# Wulff construction for growth from a point seed

A solid grows from a point at the normal rate $F(\mathbf n)$, which depends on the outward unit normal $\mathbf n$ alone. At time $t$ it fills the set

$$
tW=\{\mathbf x:\ \mathbf x\cdot\mathbf n\le F(\mathbf n)\,t\ \text{ for every unit vector }\mathbf n\}.
$$

An orientation is absent from the surface when its plane $\mathbf x\cdot\mathbf n=F(\mathbf n)t$ does not meet this set. The derivation below solves the level-set equation, reads the shape off the solution, and applies it to a faceted island.

## 1. Premises and conventions

1. $F$ is continuous and positive on the unit sphere. It does not depend on position, time or curvature. Its smallest and largest values are $F_{\min}>0$ and $F_{\max}$.
2. The solid is the set where the level-set function $\phi(\mathbf x,t)$ is zero or negative. The outward normal is $\mathbf n=\nabla\phi/|\nabla\phi|$.
3. Where the surface has corners, the motion is defined by the viscosity solution of the level-set equation.
4. The seed is a ball of radius $r$ centred on the origin, with $\phi(\mathbf x,0)=|\mathbf x|-r$. The point seed is the limit $r\to0$.

A surface point $\mathbf x(t)$ keeps $\phi(\mathbf x(t),t)=0$, so $\phi_t+\nabla\phi\cdot\dot{\mathbf x}=0$. With $\mathbf n\cdot\dot{\mathbf x}=F(\mathbf n)$ this becomes

$$
\phi_t+H(\nabla\phi)=0,\qquad H(\mathbf p)=|\mathbf p|\,F(\mathbf p/|\mathbf p|),\qquad H(\mathbf 0)=0 .
$$

The function $H$ is continuous, also at $\mathbf p=\mathbf 0$, because $0\le H(\mathbf p)\le F_{\max}|\mathbf p|$. It satisfies $H(\lambda\mathbf p)=\lambda H(\mathbf p)$ for $\lambda\ge0$. Convexity of $H$ is not assumed.

## 2. The solution as an envelope of planes

For each fixed $\mathbf p$ the function $\ell_{\mathbf p}(\mathbf x,t)=\mathbf p\cdot\mathbf x-tH(\mathbf p)$ solves the equation, since $\partial_t\ell_{\mathbf p}=-H(\mathbf p)$ and $\nabla\ell_{\mathbf p}=\mathbf p$. Take the upper envelope over the unit ball:

$$
u(\mathbf x,t)=\max_{|\mathbf p|\le1}\left[\mathbf p\cdot\mathbf x-tH(\mathbf p)\right].
$$

At $t=0$ the maximum is $u(\mathbf x,0)=|\mathbf x|$. It remains to show that $u$ is the viscosity solution with these initial values.

As a maximum of affine functions, $u$ is convex in $(\mathbf x,t)$ jointly. Call $\mathbf p$ active at a point if $\ell_{\mathbf p}=u$ there. Let $\psi$ be a continuously differentiable test function and let $(\mathbf x_0,t_0)$ be a point with $t_0>0$.

**Subsolution.** Suppose $u-\psi$ has a local maximum at $(\mathbf x_0,t_0)$. The definition requires $\psi_t+H(\nabla\psi)\le0$ there.

Choose an active $\mathbf p$. Since $\ell_{\mathbf p}\le u$ everywhere, with equality at $(\mathbf x_0,t_0)$, the difference $\ell_{\mathbf p}-\psi$ also has a local maximum there. Its derivatives vanish, so $\nabla\psi=\mathbf p$ and $\psi_t=-H(\mathbf p)$. Hence $\psi_t+H(\nabla\psi)=0$, and the requirement is met.

**Supersolution.** Suppose $u-\psi$ has a local minimum at $(\mathbf x_0,t_0)$. The definition requires $\psi_t+H(\nabla\psi)\ge0$ there.

Near the point, $u$ rises in each direction at least as fast as $\psi$. Its one-sided directional derivatives are therefore no smaller than those of $\psi$. Because $u$ is convex, the vector $(\nabla\psi,\psi_t)$ is then a subgradient of $u$.

For a maximum of affine functions over a compact parameter set, with coefficients continuous in the parameter, the subgradients are the convex combinations of the active gradients. So there are active vectors $\mathbf p_i$ and weights $\lambda_i\ge0$ with $\sum_i\lambda_i=1$ such that

$$
\nabla\psi=\mathbf q=\sum_i\lambda_i\mathbf p_i,\qquad \psi_t=-\sum_i\lambda_iH(\mathbf p_i).
$$

The vector $\mathbf q$ lies in the unit ball, so it competes in the maximum that defines $u$:

$$
\mathbf q\cdot\mathbf x_0-t_0H(\mathbf q)\le u(\mathbf x_0,t_0)
=\sum_i\lambda_i\left[\mathbf p_i\cdot\mathbf x_0-t_0H(\mathbf p_i)\right]
=\mathbf q\cdot\mathbf x_0-t_0\sum_i\lambda_iH(\mathbf p_i).
$$

Dividing by $t_0>0$ gives $H(\mathbf q)\ge\sum_i\lambda_iH(\mathbf p_i)$. Hence $\psi_t+H(\nabla\psi)\ge0$, as required.

**Uniqueness.** The envelope obeys

$$
|u(\mathbf x,t)-u(\mathbf y,s)|\le|\mathbf x-\mathbf y|+F_{\max}|t-s| ,
$$

so it is uniformly continuous. For a continuous $H$ that depends on the gradient alone, the Crandall–Lions comparison theorem gives at most one uniformly continuous viscosity solution with given initial values. Therefore $u$ is the solution that starts from $|\mathbf x|$.

## 3. From the envelope to the shape

Subtracting a constant changes no derivative, so $\phi=u-r$ solves the equation with the seed data of premise 4. The solid at time $t$ is

$$
K_r(t)=\{\mathbf x:\ u(\mathbf x,t)\le r\}.
$$

Write $\mathbf p=\rho\mathbf n$ with $0\le\rho\le1$. Then $\mathbf p\cdot\mathbf x-tH(\mathbf p)=\rho\,[\mathbf x\cdot\mathbf n-tF(\mathbf n)]$. This is at most $r$ for all such $\rho$ exactly when the bracket is at most $r$: the case $\rho=1$ gives one direction, and $r\ge0$ gives the other. So

$$
K_r(t)=\{\mathbf x:\ \mathbf x\cdot\mathbf n\le r+F(\mathbf n)t\ \text{ for every }\mathbf n\}.
$$

These sets shrink as $r$ decreases. A point lies in all of them, for every $r>0$, exactly when $\mathbf x\cdot\mathbf n\le F(\mathbf n)t$ for every $\mathbf n$. The point-seed shape is therefore $tW$, where

$$
W=\{\mathbf x:\ \mathbf x\cdot\mathbf n\le F(\mathbf n)\ \text{ for every }\mathbf n\}.
$$

The set $W$ is convex, as an intersection of half-spaces. It contains the ball of radius $F_{\min}$, so positivity of $F$ puts the seed in its interior. The shape keeps its proportions, and its lengths grow as $t$.

**Effect of a finite seed.** Since $F(\mathbf n)/F_{\min}\ge1$, we have $r+F(\mathbf n)t\le F(\mathbf n)\,(t+r/F_{\min})$. Hence

$$
tW\subseteq K_r(t)\subseteq\left(t+\frac{r}{F_{\min}}\right)W .
$$

A seed of radius $r$ thus gives a solid enclosed between two point-seed shapes whose linear sizes differ by the factor $1+r/(F_{\min}t)$.

## 4. Which orientations appear

Define the support function $h(\mathbf n)=\max_{\mathbf x\in W}\mathbf x\cdot\mathbf n$. It is the distance from the origin to the plane with normal $\mathbf n$ that touches $W$. The definition of $W$ gives $h(\mathbf n)\le F(\mathbf n)$.

Let $\mathbf x$ be a boundary point of $W$ with a single outward unit normal $\mathbf n$. The minimum of $F(\mathbf m)-\mathbf x\cdot\mathbf m$ over all unit vectors $\mathbf m$ is zero; a positive minimum would leave room for a small ball around $\mathbf x$ inside $W$. At a minimising $\mathbf m$,

$$
\mathbf x\cdot\mathbf m=F(\mathbf m)\ge h(\mathbf m)\ge\mathbf x\cdot\mathbf m .
$$

Equality holds throughout, so $\mathbf m$ is an outward normal at $\mathbf x$, and therefore $\mathbf m=\mathbf n$. This proves $h(\mathbf n)=F(\mathbf n)$ for each orientation found at such a point. The cases are:

- If $F(\mathbf n)>h(\mathbf n)$, the plane misses the solid and the orientation is absent.
- If $F(\mathbf n)=h(\mathbf n)$, the plane touches the solid. It carries a flat facet if the contact set has positive area; contact at an edge or a corner gives no facet.

The comparison is between $F(\mathbf n)$ and the distance set by all the planes together. Being faster than one neighbour does not by itself remove an orientation.

## 5. Why rays alone can give the wrong shape

Where $H$ is differentiable, the characteristics of the level-set equation keep $\mathbf p$ fixed and move with velocity $\nabla H(\mathbf p)$. In two dimensions let $\mathbf n=(\cos\alpha,\sin\alpha)$ and $\boldsymbol\tau=(-\sin\alpha,\cos\alpha)$. Rays from the origin reach, after unit time,

$$
\mathbf X(\alpha)=\nabla H=F\,\mathbf n+F'\,\boldsymbol\tau,\qquad
\frac{d\mathbf X}{d\alpha}=(F+F'')\,\boldsymbol\tau .
$$

The second formula follows from $\mathbf n'=\boldsymbol\tau$ and $\boldsymbol\tau'=-\mathbf n$. Where $F+F''<0$, the ray curve runs backwards as the normal turns.

Take $F=F_0(1+\varepsilon\cos4\alpha)$ with $F_0>0$ and $0<\varepsilon<1$. Then $F+F''=F_0(1-15\varepsilon\cos4\alpha)$, which is negative at $\alpha=0$ if $\varepsilon>1/15$. Assume this from here on.

A point $(x,0)$ with $x>0$ belongs to $W$ if $x\cos\alpha\le F(\alpha)$ for all $\alpha$. Angles with $\cos\alpha\le0$ impose nothing, so the reach of $W$ along the axis is

$$
X=\min_{\cos\alpha>0}\frac{F(\alpha)}{\cos\alpha}.
$$

With $c=\cos\alpha$ and $\cos4\alpha=8c^4-8c^2+1$,

$$
\frac{F}{F_0c}=\frac{1+\varepsilon}{c}+8\varepsilon(c^3-c),\qquad
\frac{d}{dc}\left(\frac{F}{F_0c}\right)=-\frac{1+\varepsilon}{c^2}+8\varepsilon(3c^2-1).
$$

The derivative increases with $c$ and vanishes at

$$
\cos^2\alpha_c=\frac16\left[1+\sqrt{1+\frac{3(1+\varepsilon)}{2\varepsilon}}\;\right].
$$

For $\varepsilon>1/15$ the right-hand side is below 1, so $\alpha_c>0$ exists and gives the single minimum in $c$. The lines with normals at $+\alpha_c$ and $-\alpha_c$ both pass through $(X,0)$, which is therefore a corner of $W$.

For $|\alpha|<\alpha_c$ the normal $\mathbf n(\alpha)$ is a positive combination of the two corner normals. Combining their two inequalities gives $h(\alpha)=X\cos\alpha$. Since the minimum is attained at $\pm\alpha_c$ and nowhere between, $F(\alpha)>X\cos\alpha=h(\alpha)$. These orientations are absent.

The ray with $\alpha=0$ ends at $(F_0(1+\varepsilon),0)$, beyond the corner. A scheme that joins ray endpoints without removing such points draws an ear outside the solid. The envelope solution excludes it.

## 6. A finite list of facets

Suppose rates $F_i$ are specified for normals $\mathbf n_i$ whose half-spaces enclose a bounded polyhedron

$$
P=\{\mathbf x:\ \mathbf x\cdot\mathbf n_i\le F_i\ \text{ for all }i\}.
$$

Let $h_P$ be its support function. The list fixes the shape under one further premise: $F(\mathbf n)\ge h_P(\mathbf n)$ for all other orientations as well.

Then $W=P$. The inclusion $W\subseteq P$ holds because $W$ obeys the listed inequalities among others. Conversely, each $\mathbf x\in P$ satisfies $\mathbf x\cdot\mathbf n\le h_P(\mathbf n)\le F(\mathbf n)$ for every $\mathbf n$, so $P\subseteq W$.

The ball of radius $\min_iF_i$ lies in $P$, hence $F(\mathbf n)\ge h_P(\mathbf n)\ge\min_iF_i$. The smallest rate is therefore $F_{\min}=\min_iF_i$.

## 7. Polar plane against semipolar planes

Consider a model GaN island on a mask plane $z=0$, with the seed at the origin. The listed planes above the mask are

- one polar plane with normal $\mathbf e_z$ and rate $F_c$;
- six equivalent semipolar planes with rate $F_s$, tilted by $\theta$ from the polar plane ($0<\theta<90^\circ$), with normals

$$
\mathbf m_k=\left(\sin\theta\cos\frac{k\pi}{3},\ \sin\theta\sin\frac{k\pi}{3},\ \cos\theta\right),\qquad k=0,\dots,5 .
$$

The mask enters as a mirror: the model sets $F(n_x,n_y,-n_z)=F(n_x,n_y,n_z)$ and takes the island to be the half $z\ge0$ of the free shape. For $z\ge0$ the mirrored planes add no restriction, because their inequalities follow from the upper ones. Unlisted orientations obey the premise of section 6.

At height $z$ the semipolar planes bound a regular hexagon. Setting $y=0$ in $\mathbf x\cdot\mathbf m_0=F_st$ gives the distance from its centre to a side:

$$
a(z)=\frac{F_st-z\cos\theta}{\sin\theta}.
$$

The hexagon shrinks to a point at the apex height $F_st/\cos\theta$. The polar plane lies at $z=F_ct$. It cuts off the apex, and so carries a facet, exactly when

$$
F_c<\frac{F_s}{\cos\theta}.
$$

At equality it touches the apex without area. Above equality it misses the solid, and the island is a complete pyramid. Because $\cos\theta<1$, a polar plane with $F_s<F_c<F_s/\cos\theta$ persists although it is the faster one.

For the truncated island, the half-widths of the base and of the polar facet are

$$
a_0=\frac{F_st}{\sin\theta},\qquad
a_{\rm top}=\frac{(F_s-F_c\cos\theta)\,t}{\sin\theta}.
$$

A regular hexagon with centre-to-side distance $a$ has area $2\sqrt3\,a^2$. In plan view the polar facet thus covers the fraction $(1-F_c\cos\theta/F_s)^2$ of the base. Integrating the area over height gives the volume

$$
V=\int_0^{F_ct}2\sqrt3\,a(z)^2\,dz
=\frac{2\sqrt3\,t^3}{3\sin^2\theta\cos\theta}\left[F_s^3-(F_s-F_c\cos\theta)^3\right].
$$

For the complete pyramid the upper limit is $F_st/\cos\theta$, where $a=0$, and the second term in the bracket vanishes.

A decomposition into pyramids with their tips at the origin checks this volume. A facet of area $A_i$ at distance $F_it$ contributes $F_itA_i/3$, and the base contributes nothing because it contains the origin. With base area $A_0$ and polar area $A_{\rm top}$, the semipolar facets project onto $A_0-A_{\rm top}$, so their total area is $(A_0-A_{\rm top})/\cos\theta$. Hence

$$
V=\frac t3\left[F_cA_{\rm top}+\frac{F_s(A_0-A_{\rm top})}{\cos\theta}\right].
$$

Inserting the two areas and writing $D=F_s-F_c\cos\theta$ turns the bracket into a common factor times $F_s^3-(F_s-F_c\cos\theta)D^2=F_s^3-D^3$, which reproduces the integral.

## 8. Numerical illustration

The model island has an assumed tilt $\theta$ of 62° and an assumed semipolar rate $F_s$ of 0.3 nm/s. Growth lasts 1000 s. Two assumed polar rates are compared: 0.45 nm/s in case A and 0.8 nm/s in case B. The results belong to this model.

The polar facet vanishes at $F_s/\cos\theta$, which is 0.639 nm/s. Case A lies below this threshold and case B above it.

| Quantity | Case A: truncated pyramid | Case B: complete pyramid |
|---|---:|---:|
| Height (nm) | 450 | 639 |
| Base half-width $a_0$ (nm) | 340 | 340 |
| Polar facet half-width (nm) | 101 | 0 |
| Polar share of plan-view area (%) | 8.75 | 0 |
| Volume (nm³) | 8.30 × 10⁷ | 8.52 × 10⁷ |

In case A the polar plane grows faster than the semipolar planes and still keeps a facet. In case B the height is set by the semipolar planes alone, so a further increase of $F_c$ leaves the shape unchanged.

$F_c$ is varied in the figure, which shows the island height and the half-width of the polar facet for a point seed, with $\theta$ = 62°, $F_s$ = 0.3 nm/s and $t$ = 1000 s held fixed. The facet narrows linearly as the height rises, and it vanishes at $F_s/\cos\theta$, where the height levels off. Between the two marked rates the polar plane is faster than the semipolar planes but still carries a facet.

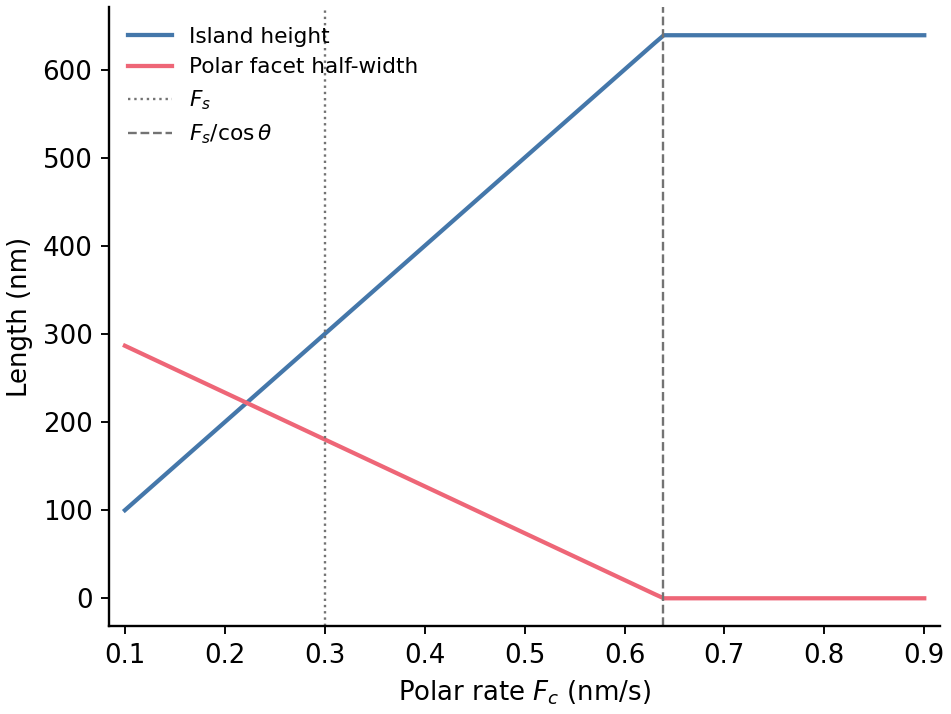

Now replace the point by a hemispherical seed of radius 5 nm. In both cases $F_{\min}=F_s$, so the enclosing point-seed shape is larger in linear size by the factor $1+r/(F_st)$, which is 1.017. The height and the base half-width lie between the tabulated values and this factor times them. The volume lies between its tabulated value and 1.051 times that value.